How strong can an electric field become before the usual linear formula for a lowered barrier is off by more than the thermal energy? Two heights read from panel (a) are enough to estimate this, and panel (b) then serves as an independent check.

The system is a simplified model of polar hafnia. The oxygens sit off-centre between planes of hafnium atoms, and switching moves each one down by $d = 1.0$ Å, inside its own cage, to the mirror-image position. The energy along the way is a sinusoidal barrier of height $U = 0.40$ eV per oxygen, a value chosen for illustration and not computed for hafnia. Each oxygen carries its nominal charge, of magnitude $q = 2e$, and all of them move together. A field $E$ along $+z$ pushes them down and lowers the barrier.

The simple formula, $U - qEd/2$, treats the minimum and the saddle as fixed points half the path apart. In truth both move. Let $s(E)$ be the distance between them. Since the energy is flat at both points, their small shifts don't change it to first order, and the barrier $B$ falls at the rate

$$\frac{dB}{dE} = -q\,s(E).$$

The simple formula keeps $s$ at its zero-field value $s_0 = d/2$. Its error is therefore

$$\Delta B = q\int_0^E (s_0 - s)\,dE' .$$

This integral can be seen in panel (a). It is the area between the dashed lines and the coloured curves, the upper sliver plus the lower one, from zero field up to $E$.

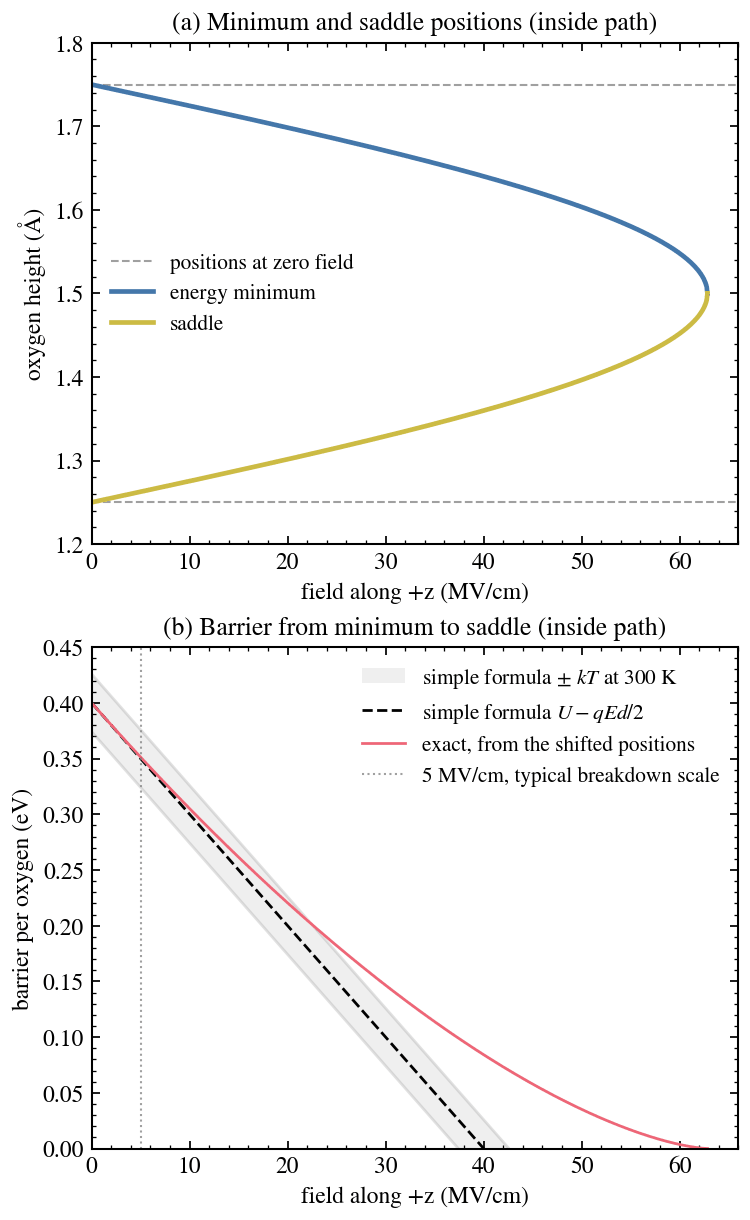

**Reading the area.** Go to 20 MV/cm in panel (a). The blue curve is at 1.70 Å and the yellow one at 1.30 Å, each readable to about 0.005 Å. The separation is 0.40 Å, down from 0.50 Å at zero field, so it has shrunk by $0.10 \pm 0.01$ Å. Up to this field both curves are nearly straight, and the two slivers can be treated as triangles.

A field of 20 MV/cm is 0.20 V/Å, which pulls on a charge of $2e$ with a force of 0.40 eV/Å. Hence

$$\Delta B \approx \tfrac12 \times 0.40\ \text{eV/Å} \times 0.10\ \text{Å} = 0.020 \pm 0.002\ \text{eV}.$$

The sign is fixed as well. The two points approach each other, so the true barrier lies above the simple one, and the formula makes switching look easier than it is.

**From error to range.** While the curves in panel (a) stay straight, the area grows as $E^2$. At 300 K the thermal energy $kT$ is 0.0259 eV, and the error reaches it at

$$E_{\max} \approx 20\ \text{MV/cm} \times \sqrt{\frac{0.0259}{0.020}} = 23 \pm 1\ \text{MV/cm}.$$

The square root halves the relative uncertainty, from 10% in the area to 5% in the field.

Panel (b) tests the result. Its grey band extends one $kT$ to either side of the simple formula. Find where the red curve leaves the band through the upper edge, and read the field below that point. Nothing from panel (b) entered the estimate, so agreement there confirms that the area in one panel is the gap between two curves in the other.

**How many oxygens move at once?** The barrier is given per oxygen, but a thermal hop has to pay for everything that moves with it. If $N$ oxygens cross together, the error in their total barrier is $N\,\Delta B$, and the field at which it reaches $kT$ shrinks as $1/\sqrt N$:

| Oxygens crossing together | Field where the total error is $kT$ (MV/cm) |
|---:|---:|
| 1 | 23 ± 1 |
| 4 | 11.4 ± 0.6 |
| 20 | 5.1 ± 0.3 |

The last row has come down to the dotted line in panel (b), the scale at which hafnia films typically break down. On that line the red and dashed curves can hardly be told apart, yet for twenty oxygens the invisible gap already adds up to about one $kT$, or a factor of about $e$ in the Boltzmann factor. This count leaves out the energy of the boundary around a switched group, which a real nucleation barrier would include.

**Where to use the formula.** For the energy per oxygen, the simple formula is good to within $kT$ at room temperature up to about 23 MV/cm, well beyond what a typical film survives. For the rate of a collective hop, the range depends on the size of the group: at breakdown fields, the formula serves for up to about twenty oxygens.

It should not be used to find the field at which the barrier disappears. Follow the dashed line in panel (b) to its foot, then go straight up to the red curve: more than three $kT$ per oxygen remain. At the same field in panel (a), the minimum and the saddle are still well apart. The barrier vanishes only where the blue and yellow curves meet, and that field is more than one and a half times as large.